Asymmetric level splitting and four-electron repulsion in the Löwdin basis

Two equivalent atomic orbitals that overlap give one level below and one level above their common starting energy. The upper level moves further than the lower one. Filling both levels with four electrons therefore costs energy. This guide derives that cost, locates it in one matrix element of the orthogonalised basis, and shows why a model that neglects overlap in its secular equation lacks it. At each line marked PREDICT, cover what follows and write down your own answer first.

1. Premises and conventions

The orbitals φ₁ and φ₂ are real, normalised and related by symmetry. The one-electron Hamiltonian H is real, spin-independent and shares that symmetry. Its matrix elements are

H₁₁ = H₂₂ = ⟨φ₁|H|φ₁⟩,  H₁₂ = H₂₁ = ⟨φ₁|H|φ₂⟩,  S = ⟨φ₁|φ₂⟩.

The relative sign of the orbitals is chosen so that 0 < S < 1. Electrons are independent: the energy of a configuration is the sum of the energies of its occupied levels. Energy shifts are counted from H₁₁ per electron. This reference is the mean energy of one electron in φ₁ with the full H acting, so it already includes the attraction of the second atom's core.

Define the reduced coupling

D = H₁₂ − S H₁₁.

PREDICT: what happens to D if the zero of energy is moved by a constant k?

The Hamiltonian becomes H + k, so H₁₁ becomes H₁₁ + k and H₁₂ becomes H₁₂ + kS. In D the two new terms are kS − Sk = 0. D does not depend on the zero of energy, whereas H₁₂ does. The last premise is D < 0, which means that the in-phase combination is bonding. Section 6 checks it for the hydrogen orbitals.

2. The orthogonalising matrix

A level with coefficient column c obeys H c = E M c, where M is the overlap matrix with rows (1, S) and (S, 1). Put c = M^(−1/2) c′ and multiply from the left by M^(−1/2). The result is an ordinary eigenvalue problem,

λ c′ = E c′,  λ = M^(−1/2) H M^(−1/2).

This λ is the Hamiltonian matrix in the Löwdin basis, and its eigenvalues are the levels of the original problem.

PREDICT: what are the eigenvectors and eigenvalues of M?

By symmetry the eigenvectors are (1, 1)/√2 and (1, −1)/√2. Inserting them gives the eigenvalues 1 + S and 1 − S. Both are positive, so the inverse square root exists. It has the same eigenvectors, with eigenvalues (1 + S)^(−1/2) and (1 − S)^(−1/2). Its diagonal element p is half the sum of these two numbers, and its off-diagonal element q is half their difference:

p = ½[(1 + S)^(−1/2) + (1 − S)^(−1/2)]
q = ½[(1 + S)^(−1/2) − (1 − S)^(−1/2)].

Two combinations will be needed. In p² + q² the cross terms cancel, and in 2pq the product is a difference of squares:

p² + q² = ½[1/(1 + S) + 1/(1 − S)] = 1/(1 − S²)
2pq = ½[1/(1 + S) − 1/(1 − S)] = −S/(1 − S²).

3. The orthogonalised matrix elements

Multiplying out the three matrices gives

λ₁₁ = (p² + q²) H₁₁ + 2pq H₁₂ = (H₁₁ − S H₁₂)/(1 − S²)
λ₁₂ = (p² + q²) H₁₂ + 2pq H₁₁ = (H₁₂ − S H₁₁)/(1 − S²).

The numerator of λ₁₂ is D. For λ₁₁, insert H₁₂ = D + S H₁₁:

H₁₁ − S H₁₂ = H₁₁ − S D − S² H₁₁ = (1 − S²) H₁₁ − S D.

Hence

λ₁₁ = H₁₁ − S D/(1 − S²)
λ₁₂ = D/(1 − S²).

PREDICT: does orthogonalisation raise or lower the diagonal element?

Since S > 0 and D < 0, the term −S D/(1 − S²) is positive, so the diagonal element rises. Comparing the two lines also gives a compact relation,

λ₁₁ − H₁₁ = −S λ₁₂.

The upward shift of each orthogonalised orbital is the overlap times the size of the orthogonalised coupling.

4. The levels and their fillings

The matrix λ has equal diagonal elements, so its eigenvalues are λ₁₁ + λ₁₂ for the in-phase combination and λ₁₁ − λ₁₂ for the out-of-phase combination. Use 1 − S² = (1 − S)(1 + S):

E₊ = H₁₁ + D(1 − S)/(1 − S²) = H₁₁ + D/(1 + S)
E₋ = H₁₁ − D(1 + S)/(1 − S²) = H₁₁ − D/(1 − S).

The lower level drops by |D|/(1 + S), and the upper level rises by |D|/(1 − S). The rise exceeds the drop by the factor (1 + S)/(1 − S), which is larger than 1 for 0 < S < 1. This is the asymmetric splitting. In the Löwdin basis it reads as a symmetric splitting ±λ₁₂ about a centre that has itself moved up by −S λ₁₂.

By the Pauli principle each spatial level holds two electrons. Two electrons go into E₊, and their shift is

Δ₂ = 2(E₊ − H₁₁) = 2D/(1 + S) < 0.

PREDICT: a third electron must enter E₋. Is the three-electron shift negative or positive?

Add the contributions over a common denominator:

Δ₃ = 2D/(1 + S) − D/(1 − S) = D[2(1 − S) − (1 + S)]/(1 − S²) = D(1 − 3S)/(1 − S²).

The answer depends on the overlap. With D < 0 the shift is negative for S < 1/3, zero at S = 1/3 and positive for S > 1/3.

With four electrons both levels are full. The couplings ±λ₁₂ cancel in the sum, and the moved centre remains:

Δ₄ = 2E₊ + 2E₋ − 4H₁₁ = 4(λ₁₁ − H₁₁) = −4S D/(1 − S²) > 0.

This is the four-electron repulsion. It follows from the Pauli principle, which forces the second pair into the upper level, together with the overlap, which makes that level rise by more than the lower one drops.

The plot below shows the three shifts Δ₂, Δ₃ and Δ₄, each divided by |D|, against the overlap S. The two-electron shift stays negative, the three-electron shift changes sign at S = 1/3, and the four-electron shift starts from zero at S = 0 and grows ever more steeply with the overlap.

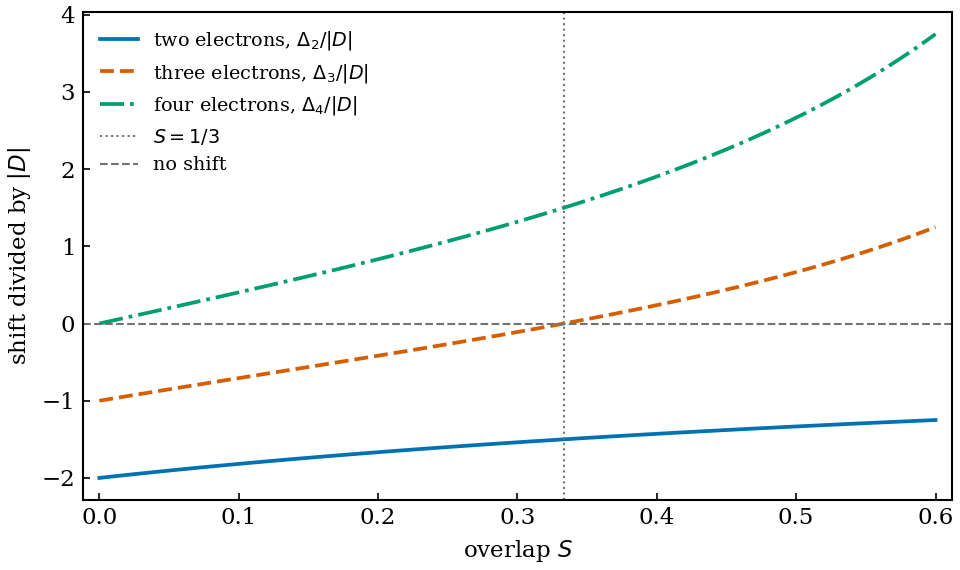

5. What a secular equation without overlap leaves out

In an MNDO-type secular equation the overlap matrix is replaced by the unit matrix. To isolate the effect of this replacement, keep the diagonal element H₁₁ without an orthogonalisation correction and let the off-diagonal element be a resonance parameter β. Terms outside the secular matrix, such as a core-core repulsion, are not part of the comparison.

PREDICT: can a good choice of β restore the four-electron repulsion?

The levels are H₁₁ + β and H₁₁ − β. Filled twice each, they give

2(H₁₁ + β) + 2(H₁₁ − β) − 4H₁₁ = 0

for every β. No choice of β restores the repulsion in the level sum. Even β = λ₁₂, which reproduces the separation of the two levels, leaves their centre at H₁₁.

The relation from section 3 shows the remedy. With β = λ₁₂, add −Sβ to each diagonal element. The secular matrix then equals λ, both levels are recovered, and the four-electron shift becomes −4Sβ = Δ₄. For this two-orbital problem, that is the content of an orthogonalisation correction.

6. Illustration: the σg and σu levels of H₂

Take two fixed protons a distance R = 0.74 Å apart and one 1s orbital on each, φ = e^(−r)/√π. Lengths are in units of the Bohr radius and energies in hartree until the final numbers, and ρ is R in Bohr radii, here ρ = 1.398. The Hamiltonian is that of one electron in the field of both protons,

H = −½∇² − 1/r₁ − 1/r₂.

Repulsion between electrons is left out, as the premises require, and so is the proton-proton repulsion, which is the same for every filling. The in-phase level is σg and the out-of-phase level is σu.

Each 1s orbital is an eigenfunction for its own proton with energy −½. What remains is the attraction of the other proton:

H₁₁ = −½ − J,  J = ⟨φ₁|1/r₂|φ₁⟩
H₁₂ = −½S − K,  K = ⟨φ₁|1/r₁|φ₂⟩.

PREDICT: what is D in terms of S, J and K?

The terms in ½S cancel, which leaves D = S J − K.

For S and K use μ = (r₁ + r₂)/ρ from 1 to ∞, ν = (r₁ − r₂)/ρ from −1 to 1, and the angle about the axis. The volume element is (ρ³/8)(μ² − ν²) dμ dν dφ, where φ here denotes that angle, and the orbital product is e^(−ρμ)/π. The angle gives 2π. Integrating over ν and then over μ,

S = (ρ³/4) ∫ e^(−ρμ) (2μ² − 2/3) dμ = e^(−ρ)(1 + ρ + ρ²/3).

In K the factor 1/r₁ = 2/[ρ(μ + ν)] cancels one factor of μ² − ν² and leaves μ − ν, whose ν part integrates to zero:

K = ρ² ∫ μ e^(−ρμ) dμ = e^(−ρ)(1 + ρ).

For J, a spherical shell of radius r about proton 1 has the mean inverse distance 1/ρ from proton 2 if r < ρ, and 1/r if r > ρ. The radial density is 4r² e^(−2r), so

J = (1/ρ) ∫₀^ρ 4r² e^(−2r) dr + ∫_ρ^∞ 4r e^(−2r) dr
= (1/ρ)[1 − e^(−2ρ)(1 + 2ρ + 2ρ²)] + e^(−2ρ)(1 + 2ρ)
= 1/ρ − e^(−2ρ)(1 + 1/ρ).

The numbers for this model are

S = 0.7534
H₁₁ = -30.22 eV
H₁₂ = -26.37 eV
D = -3.60 eV.

D is negative, as the derivation assumed. The orthogonalised coupling is λ₁₂ = -8.34 eV, and the diagonal element rises by 6.28 eV. The levels are

σg: E₊ = -32.27 eV, which is 2.06 eV below H₁₁
σu: E₋ = -15.60 eV, which is 14.62 eV above H₁₁.

PREDICT: which of the fillings with two, three and four electrons are destabilised relative to H₁₁ per electron?

The overlap exceeds 1/3, so three electrons are destabilised as well as four. The second column below uses unit overlap, the same H₁₁ and β = λ₁₂.

Electrons | with overlap | unit overlap
2 | -4.11 eV | -16.67 eV
3 | 10.50 eV | -8.34 eV
4 | 25.12 eV | 0 eV

Both columns have the same separation between σg and σu. They differ by the raised centre, counted once per electron, and with four electrons that difference is the whole repulsion of 25.12 eV.